# How recycling multiplies the ion current

**Student:** I have a pulsed magnetron with a titanium target in argon. Some argon atoms become ions, hit the target and give a current. You claim that the current exceeds the one these first ions carry. Where does the extra charge come from?

**Lecturer:** From atoms that leave the target and come back as ions. Each singly charged ion that reaches the target is neutralised there by one electron from the external circuit. The current therefore counts arrivals, not different atoms. An argon atom that arrives twice as an ion contributes $2e$.

**Student:** Then tell me exactly what you assume, so that I know what to attack.

**Lecturer:** These are the premises.

1. The discharge is on the plateau of its pulse: all currents and all coefficients below are constant in time.
2. All ions are singly charged. The secondary-electron current is neglected, and no other electrons cross the target surface. The discharge current $I$, counted positive for positive charge flowing into the target, is then the ion current
$$I=I_g+I_m,$$
with $I_g$ carried by gas ions and $I_m$ by metal ions.
3. The primary current $I_p>0$ is carried by gas ions made from the surrounding gas, not from atoms that have just left the target.
4. Of the gas ions that arrive, a fraction $\xi$ leaves the target again as neutral atoms. A fraction $\alpha_g$ of these is ionised near the target, and a fraction $\beta_g$ of those ions is drawn back to it. Atoms that miss this return join the surrounding gas. If they are ionised later, they count in $I_p$.
5. An arriving gas ion sputters $Y_g$ metal atoms on average, and an arriving metal ion sputters $Y_s$, with $Y_s>0$. Neutrals sputter nothing.
6. Of the sputtered atoms, a fraction $\alpha$ is ionised, and a fraction $\beta$ of these ions returns to the target. Both fractions are the same whichever ion did the sputtering. The other sputtered atoms do not return as ions.
7. Metal ions release no gas from the target.

## The gas ions

**Student:** Start with the argon alone. How much of it returns?

**Lecturer:** One arriving gas ion leads, on average, to

$$\pi_g=\xi\,\alpha_g\,\beta_g$$

new gas-ion arrivals, because the three steps follow one another and each fraction refers to the survivors of the step before. This is the gas-recycling gain. The total gas-ion current is the primary part plus the returned part:

$$I_g=I_p+\pi_g I_g .$$

**Student:** That looks circular. You use $I_g$ to produce $I_g$.

**Lecturer:** Put the travel time in. If a round trip takes a time $\tau$, the ions arriving now come from those that arrived earlier:

$$I_g(t)=I_p+\pi_g I_g(t-\tau).$$

On the plateau $I_g(t-\tau)=I_g(t)$, which gives the balance. Moving the returned part to the left gives $(1-\pi_g)I_g=I_p$, so for $\pi_g<1$

$$I_g=\frac{I_p}{1-\pi_g}.$$

**Student:** I could solve that for $\pi_g=2$ as well, and I would get $I_g=-I_p$.

**Lecturer:** A negative number of arrivals is impossible, so no plateau exists there. Follow the generations to see why. The primary ions carry $I_p$, their first return carries $\pi_g I_p$, the second $\pi_g^2 I_p$. Up to generation $N$ the sum is

$$I_p\sum_{k=0}^{N}\pi_g^k=I_p\,\frac{1-\pi_g^{N+1}}{1-\pi_g}\qquad(\pi_g\neq1).$$

For $0\le\pi_g<1$ the power $\pi_g^{N+1}$ tends to zero, and the sum tends to $I_p/(1-\pi_g)$. For $\pi_g\ge1$ each of the $N+1$ terms is at least $I_p$, so the sum grows without bound.

## The metal ions

**Student:** Now the titanium. A gas ion either bounces back as an argon atom or knocks out titanium. You have used it up already.

**Lecturer:** The two outcomes do not exclude each other. The argon atom that leaves and the titanium atoms that leave are different atoms. Premise 4 counts the first and premise 5 the second, so one arrival can feed both channels.

The number of metal atoms sputtered per unit time is

$$\frac{Y_g I_g+Y_s I_m}{e}.$$

A fraction $\alpha\beta$ of them returns as ions, each with charge $e$. Hence on the plateau

$$I_m=\alpha\beta\left(Y_g I_g+Y_s I_m\right).$$

Collect the terms in $I_m$:

$$\left(1-\alpha\beta Y_s\right)I_m=\alpha\beta Y_g I_g .$$

The combination $\pi_s=\alpha\beta Y_s$ is the self-sputtering gain: the mean number of metal-ion arrivals that follow from one metal-ion arrival. For $\pi_s<1$ division gives

$$I_m=\frac{\alpha\beta Y_g}{1-\pi_s}\,I_g .$$

Since $\alpha\beta=\pi_s/Y_s$, this is the same as

$$I_m=\frac{Y_g}{Y_s}\,\frac{\pi_s}{1-\pi_s}\,I_g .$$

**Student:** Why does the ratio $Y_g/Y_s$ appear once and not in every generation?

**Lecturer:** Because a metal cascade is started by a gas ion and continued by metal ions. The first step has the gain $\alpha\beta Y_g=(Y_g/Y_s)\pi_s$. Every later step has the gain $\pi_s$. Adding the steps gives

$$\frac{Y_g}{Y_s}\pi_s\left(1+\pi_s+\pi_s^2+\dots\right)=\frac{Y_g}{Y_s}\,\frac{\pi_s}{1-\pi_s}.$$

## The total

**Lecturer:** Now add the two currents and insert $I_g$:

$$I=I_g+I_m=I_g\left[1+\frac{Y_g}{Y_s}\,\frac{\pi_s}{1-\pi_s}\right],$$

$$\boxed{\,I=I_p\,\frac{1}{1-\pi_g}\left[1+\frac{Y_g}{Y_s}\,\frac{\pi_s}{1-\pi_s}\right]\,}$$

for $0\le\pi_g<1$ and $0\le\pi_s<1$.

**Student:** I would have added the gains. Both kinds of recycling return ions, so $I=I_p+(\pi_g+\pi_s)I$, and therefore $I=I_p/(1-\pi_g-\pi_s)$.

**Lecturer:** Your balance multiplies the whole current $I$ by both gains. It says that a metal ion returns gas with gain $\pi_g$, which contradicts premise 7. It also says that a gas ion sputters with the yield $Y_s$, whereas premise 5 gives it $Y_g$. In our premises, gas ions produce gas ions and metal ions, but metal ions produce metal ions alone.

**Student:** Then show me the product without solving any balance.

**Lecturer:** Trace one chain of arrivals. It begins with a primary gas ion, goes through $k$ gas returns, changes once from gas to metal, and continues through $j$ metal returns. The metal current is the sum over all such chains:

$$I_m=I_p\sum_{k=0}^{\infty}\sum_{j=0}^{\infty}\pi_g^k\,\left(\alpha\beta Y_g\right)\pi_s^j
=I_p\,\frac{1}{1-\pi_g}\,\alpha\beta Y_g\,\frac{1}{1-\pi_s}.$$

All terms are non-negative, so the order of summation does not matter. The double sum splits into a product because the number of metal returns $j$ is not restricted by the number of gas returns $k$. Adding $I_g=I_p/(1-\pi_g)$ gives the boxed formula again.

**Student:** Does the second condition, $\pi_s<1$, follow from the same sum?

**Lecturer:** Yes, if $\alpha\beta Y_g>0$. Take the chains with $k=0$ and $j=0,\dots,N$. For $\pi_s\ge1$ they contribute at least $(N+1)\,\alpha\beta Y_g I_p$, which grows without bound. Gas recycling cannot prevent this, because the other chains add non-negative terms.

## Two objections to the form

**Student:** I see $Y_s$ in a denominator. So a larger self-sputtering yield lowers the current?

**Lecturer:** No, because $\pi_s$ contains $Y_s$ too. Hold $\alpha$, $\beta$, $Y_g$ and $\pi_g$ fixed and write the metal term without the ratio:

$$\frac{I_m}{I_g}=\frac{\alpha\beta Y_g}{1-\alpha\beta Y_s},\qquad
\frac{\partial}{\partial Y_s}\frac{I_m}{I_g}=\frac{(\alpha\beta)^2Y_g}{(1-\alpha\beta Y_s)^2}\ge0 .$$

The current does not fall when $Y_s$ rises, and it rises if $\alpha\beta Y_g>0$.

**Student:** And if $Y_s$ tends to zero, does the ratio blow up?

**Lecturer:** The same form answers that. The bracket in the boxed formula tends to $1+\alpha\beta Y_g$. Metal atoms sputtered by gas ions still return once as ions, but they sputter nothing further.

**Student:** What if both ions sputter equally well?

**Lecturer:** Then $Y_g=Y_s$, and the bracket becomes $1+\pi_s/(1-\pi_s)=1/(1-\pi_s)$. The result is

$$I=\frac{I_p}{(1-\pi_g)(1-\pi_s)}.$$

The two amplifications then have the same form.

## Numbers for a titanium target in argon

**Student:** Let me see it work with numbers.

**Lecturer:** Take a model titanium target in argon with a given primary current $I_p=$ 20 A. The coefficients are all assumed, so the results belong to this model:

| Assumed coefficient | Value |
|---|---|
| gas return from the target, $\xi$ | 0.9 |
| gas ionisation, $\alpha_g$ | 0.7 |
| gas-ion return, $\beta_g$ | 0.7 |
| metal ionisation, $\alpha$ | 0.8 |
| metal-ion return, $\beta$ | 0.7 |
| yield per argon ion, $Y_g$ | 0.5 |
| yield per titanium ion, $Y_s$ | 0.6 |

The gains are $\pi_g=\xi\alpha_g\beta_g=$ 0.441 and $\pi_s=\alpha\beta Y_s=$ 0.336. Both are below 1, so the sums converge.

**Student:** Then the first factor, $1/(1-\pi_g)$, is 1.79, and the bracket is 1.42.

**Lecturer:** Their product is 2.54, and the discharge current is $I=$ 50.9 A. To see how it builds up, count generations of arrivals, with the primary ions as generation 0:

| Generation | Gas-ion current (A) | Metal-ion current (A) |
|---|---|---|
| 0 | 20 | 0 |
| 1 | 8.82 | 5.60 |
| 2 | 3.89 | 4.35 |
| all generations | 35.8 | 15.1 |

**Student:** And my additive rule?

**Lecturer:** It would give 89.7 A for the same gains, which is larger. In this model the current is 50.9 A, of which titanium ions carry 29.7 percent.

The current at the target is plotted against the metal ionisation fraction $\alpha$, with $I_p=$ 20 A and all other coefficients held at their values in the table. The gas-ion current stays level, and the gap between it and the total is the titanium current, which grows with $\alpha$. Your additive rule agrees with the total only at $\alpha=0$ and climbs away from it as more metal is ionised.

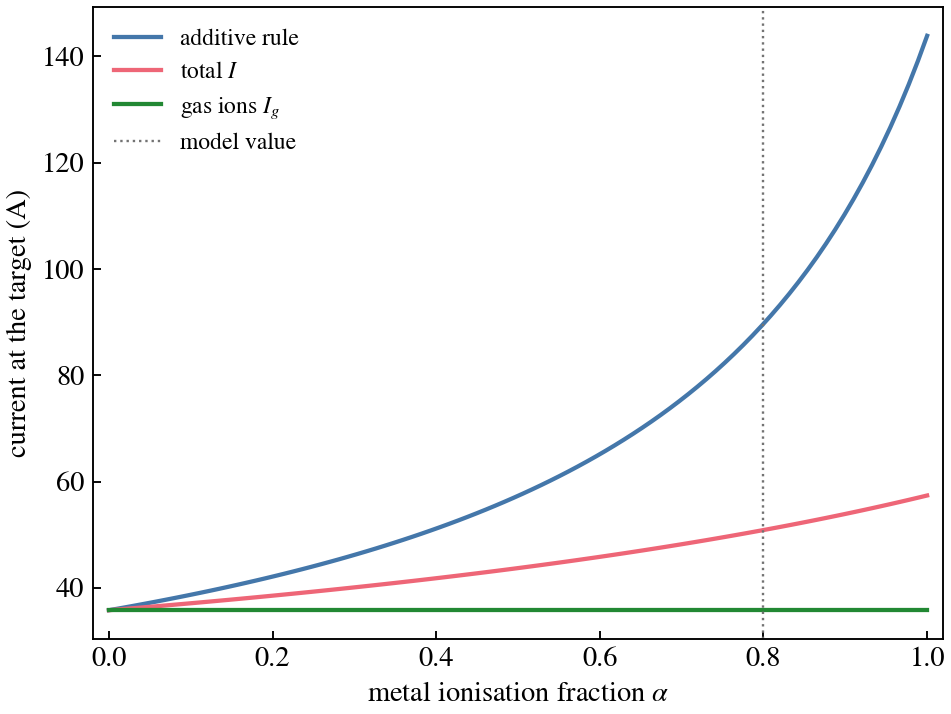

